# Coexistence field and wall velocity of a metallic current domain

A film whose conductivity jumps up at a temperature $T_c$ can carry, at one voltage, a hot metallic domain beside cooler insulating material. The boundary that runs along the current is called a side wall. This page derives the field at which a side wall stands still and its velocity at other fields.

## Premises and conventions

The film has thickness $d$ and lies between two parallel electrodes. The $y$ axis runs from one electrode to the other, along the current. The $x$ axis lies in the film plane, across the wall.

1. **Conductivity.** $\sigma=\sigma_i$ for $T<T_c$ and $\sigma=\sigma_m$ for $T>T_c$, with constants $0<\sigma_i<\sigma_m$. The switch is immediate, without hysteresis or latent heat.
2. **Heat transport.** The thermal conductivity $K$ and the heat capacity per volume $c$ are constants, equal in both phases.
3. **Cooling.** The temperature is uniform through the thickness. The film loses the heat $g(T-T_0)$ per area and time to a stage at $T_0<T_c$. Per volume this is $H(T-T_0)$ with $H=g/d$.
4. **Geometry.** Nothing depends on $y$, and the electrodes exchange no heat with the film. The film extends far enough in $x$ to be treated as infinite, and no current enters or leaves at its sides.
5. **Drive.** The voltage is held constant, and the electric field is quasi-static, so $\nabla\times\mathbf E=0$ and $\nabla\cdot(\sigma\mathbf E)=0$.

The metallic phase lies on the left of the wall and the insulating phase on the right. A positive velocity $v$ therefore means that the metallic domain grows.

## Step 1: both phases feel the same field

Since nothing depends on $y$, the condition $\nabla\times\mathbf E=0$ reduces to $\partial E_y/\partial x=0$. The component $E_y$ is thus the same on both sides of the wall. Current conservation reduces to $\partial(\sigma E_x)/\partial x=0$, and the absence of current through the sides makes the constant $\sigma E_x$ vanish. Hence $E_x=0$, and the field has the single value $E=E_y$, fixed by the voltage and the electrode distance.

The Joule heat per volume is $\sigma(T)E^2$. Energy conservation then gives

$$
c\,\frac{\partial T}{\partial t}=K\,\frac{\partial^2T}{\partial x^2}+\sigma(T)E^2-H(T-T_0).
$$

## Step 2: the two uniform states

In a uniform steady state, heating balances cooling. The two possible temperatures are

$$
T_i=T_0+\frac{\sigma_iE^2}{H},\qquad T_m=T_0+\frac{\sigma_mE^2}{H}.
$$

The first is consistent with its own conductivity if $T_i<T_c$, the second if $T_m>T_c$. Both states exist together when

$$
\frac{H(T_c-T_0)}{\sigma_m}<E^2<\frac{H(T_c-T_0)}{\sigma_i}.
$$

Each is stable against small disturbances. As long as a disturbance does not carry the temperature across $T_c$, the conductivity stays constant, and a component with wavenumber $q$ decays at the rate $(H+Kq^2)/c$.

Within this window, define

$$
z=\frac{T_m-T_c}{T_m-T_i},\qquad 0<z<1,\qquad D=T_m-T_i.
$$

Then $T_m-T_c=zD$ and $T_c-T_i=(1-z)D$.

## Step 3: the moving profile

Look for a profile of fixed shape, $T(x,t)=T(\xi)$ with $\xi=x-vt$. The time derivative becomes $-vT'$, where the prime means $d/d\xi$. Place the wall, where $T=T_c$, at $\xi=0$. The heat equation becomes

$$
KT''+cvT'+H(T_m-T)=0\quad(\xi<0),
$$

$$
KT''+cvT'+H(T_i-T)=0\quad(\xi>0).
$$

Here the Joule heat has been absorbed into $T_m$ and $T_i$ by their definitions. The deviation from the uniform temperature is a sum of exponentials $e^{r\xi}$ with

$$
Kr^2+cvr-H=0.
$$

The product of the roots is $-H/K<0$, so one root is positive and the other negative. Call them $\lambda$ and $-\mu$, with $\lambda,\mu>0$. The product and the sum of the roots give

$$
\lambda\mu=\frac HK,\qquad \mu-\lambda=\frac{cv}{K}.
$$

On the left, $e^{-\mu\xi}$ grows without bound as $\xi\to-\infty$ and must be absent. On the right, the same holds for $e^{\lambda\xi}$ as $\xi\to+\infty$. With $T(0)=T_c$ from both sides, the profile is

$$
T=T_m-zD\,e^{\lambda\xi}\quad(\xi<0),\qquad
T=T_i+(1-z)D\,e^{-\mu\xi}\quad(\xi>0).
$$

The left part lies above $T_c$ and the right part below it, as the assumed conductivities require.

## Step 4: matching the heat flux

The Joule heat jumps at the wall but stays finite. Integrating the heat equation over a vanishing interval around $\xi=0$ therefore leaves no jump in $KT'$. Since $K$ is the same on both sides, $T'$ is continuous:

$$
-zD\lambda=-(1-z)D\mu
\quad\Longrightarrow\quad
z\lambda=(1-z)\mu.
$$

Together with $\lambda\mu=H/K$ this fixes both decay constants:

$$
\lambda=\sqrt{\frac HK}\sqrt{\frac{1-z}{z}},\qquad
\mu=\sqrt{\frac HK}\sqrt{\frac{z}{1-z}}.
$$

The difference of the two yields the velocity:

$$
v=\frac Kc(\mu-\lambda)
=\frac{\sqrt{KH}}{c}\left(\sqrt{\frac{z}{1-z}}-\sqrt{\frac{1-z}{z}}\right).
$$

Over the common denominator $\sqrt{z(1-z)}$ the numerator is $z-(1-z)=2z-1$. Hence

$$
\boxed{\,v=\frac{\sqrt{KH}}{c}\,\frac{2z-1}{\sqrt{z(1-z)}},\qquad z=\frac{T_m-T_c}{T_m-T_i}\,}
$$

No equation was squared on the way, so the sign of $v$ is settled as well: the metallic domain grows for $z>1/2$ and shrinks for $z<1/2$.

## Step 5: the coexistence field

The wall is stationary exactly when $z=1/2$, which means $T_m-T_c=T_c-T_i$, or $T_m+T_i=2T_c$. Insert the uniform temperatures:

$$
2T_0+\frac{(\sigma_i+\sigma_m)E^2}{H}=2T_c.
$$

Solving for the field gives

$$
\boxed{\,E_c^2=\frac{2H(T_c-T_0)}{\sigma_i+\sigma_m}\,}
$$

This field lies inside the window of Step 2, because the mean conductivity $(\sigma_i+\sigma_m)/2$ lies between $\sigma_i$ and $\sigma_m$. Neither $K$ nor $c$ enters $E_c$.

## Step 6: a check by an energy-like integral

The same results follow from a different route. Write the net heating as $F(T)=\sigma(T)E^2-H(T-T_0)$, so that $KT''+cvT'+F(T)=0$. Multiply by $T'$ and integrate over all $\xi$. The first term gives the change of $KT'^2/2$, which vanishes because $T'\to0$ at both ends. The temperature runs from $T_m$ on the left to $T_i$ on the right, so

$$
cv\int_{-\infty}^{\infty}T'^2\,d\xi=\int_{T_i}^{T_m}F(T)\,dT.
$$

On the right-hand side, $F=H(T_i-T)$ below $T_c$ and $F=H(T_m-T)$ above it. The integral is

$$
\frac H2\left[(T_m-T_c)^2-(T_c-T_i)^2\right]
=\frac{HD^2}{2}\left[z^2-(1-z)^2\right]
=\frac{HD^2}{2}(2z-1).
$$

It vanishes at $z=1/2$. The coexistence field is thus the field at which the area under $F$ above $T_c$ cancels the area below $T_c$.

On the left-hand side, the profile of Step 3 gives

$$
\int_{-\infty}^{\infty}T'^2\,d\xi=\frac{D^2}{2}\left[z^2\lambda+(1-z)^2\mu\right]
=\frac{D^2}{2}\sqrt{\frac HK}\sqrt{z(1-z)}.
$$

The last form uses $z\lambda=(1-z)\mu=\sqrt{H/K}\sqrt{z(1-z)}$. Division of the two sides returns the velocity of Step 4.

## Step 7: how field and stage temperature steer the wall

**Field.** Inserting $T_i$ and $T_m$ into $z$ gives

$$
z=\frac{\sigma_mE^2-H(T_c-T_0)}{(\sigma_m-\sigma_i)E^2},
$$

which rises with $E$. The velocity rises with $z$, since

$$
\frac{d}{dz}\,\frac{2z-1}{\sqrt{z(1-z)}}=\frac{1}{2[z(1-z)]^{3/2}}>0.
$$

A field above $E_c$ therefore widens the metallic domain, and a field below $E_c$ narrows it. To first order in $E-E_c$,

$$
v\simeq\frac{4\sqrt{KH}}{c}\,\frac{\sigma_m+\sigma_i}{\sigma_m-\sigma_i}\,\frac{E-E_c}{E_c}.
$$

The factor 4 is the slope of $(2z-1)/\sqrt{z(1-z)}$ at $z=1/2$. The conductivity ratio comes from $dz/dE=2H(T_c-T_0)/[(\sigma_m-\sigma_i)E^3]$, evaluated at $E_c$.

**Stage temperature.** At fixed $E$, the condition $T_m+T_i=2T_c$ can instead be solved for the stage temperature at which the wall rests:

$$
T_0^*=T_c-\frac{(\sigma_i+\sigma_m)E^2}{2H}.
$$

Since $D=(\sigma_m-\sigma_i)E^2/H$ does not depend on $T_0$, one finds

$$
z=\frac12+\frac{T_0-T_0^*}{D}.
$$

Heating the stage through $T_0^*$ turns a retreating metallic domain into a growing one. The insulating state ceases to exist when $T_i$ reaches $T_c$, at $T_0=T_c-\sigma_iE^2/H$.

**Current.** Consider a strip between fixed positions $x_1<x_2$ with the wall at $X$ between them. It carries

$$
I=Ed\left[\sigma_m(X-x_1)+\sigma_i(x_2-X)\right].
$$

Because $dX/dt=v$, the current changes at the rate $dI/dt=(\sigma_m-\sigma_i)Ed\,v$.

## Numerical illustration: a model SmNiO$_3$ film on a heated stage

Take a model film for SmNiO$_3$ heated through its transition. Its thickness is 100 nm and the applied field is 110 kV/m. The following parameters are assumed, so the results belong to the model and are not measured properties of SmNiO$_3$:

- transition temperature $T_c$ = 400 K
- conductivities $\sigma_i$ = 10⁴ S/m and $\sigma_m$ = 10⁵ S/m
- thermal conductivity $K$ = 3 W/(m K)
- heat capacity $c$ = 3 × 10⁶ J/(m³ K)
- heat transfer coefficient to the stage $g$ = 10⁶ W/(m² K)

The volume cooling coefficient is $H=g/d$ = 1.00 × 10¹³ W/(m³ K). The velocity scale $\sqrt{KH}/c$ is 1.83 m/s. The formulas above give, for two stage temperatures at the same applied field:

| $T_0$ (K) | $T_i$ (K) | $T_m$ (K) | $z$ | $E_c$ (kV/m) | $v$ (m/s) |
|---|---|---|---|---|---|
| 320 | 332 | 441 | 0.376 | 121 | −0.931 |
| 350 | 362 | 471 | 0.652 | 95.3 | 1.16 |

On the cooler stage the applied field is below $E_c$, so the metallic domain retreats. On the warmer stage it is above $E_c$, so the domain grows. The reversal occurs at $T_0^*$ = 333 K.

The full velocity and its first-order approximation touch at $E_c$, where both change sign, and on either side the full curve falls below the straight line. Both are plotted against the field for the stage held at $T_0$ = 350 K, with the film parameters listed above. Towards the low-field end the full curve steepens, and the metallic domain retreats much faster than the first-order formula predicts.

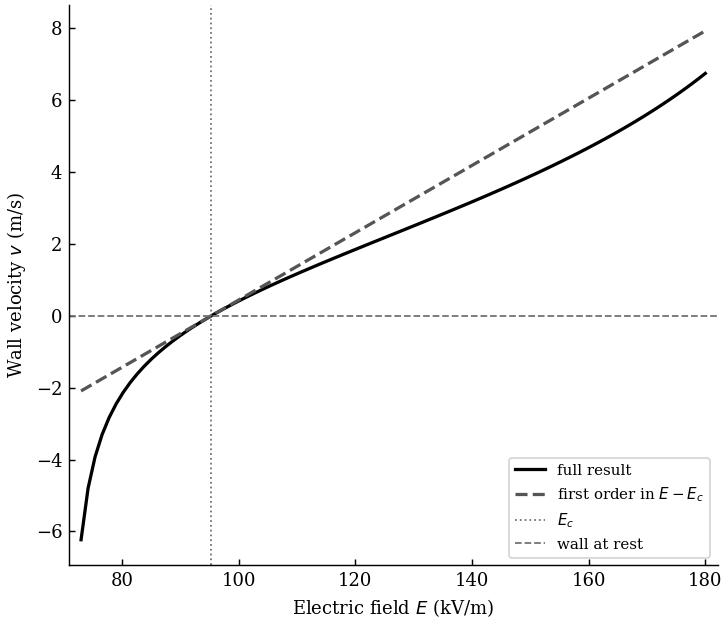

At the warmer stage temperature the profile decays over $1/\lambda$ = 0.750 µm into the metal and over $1/\mu$ = 0.400 µm into the insulator. The advance of this one wall raises the current at the rate 1150 A/s. On further heating at the same field, the insulating state ends at $T_0$ = 388 K, below $T_c$ by the Joule heating $\sigma_iE^2/H$ = 12.1 K. Above that stage temperature, the metallic state is the one remaining uniform steady state.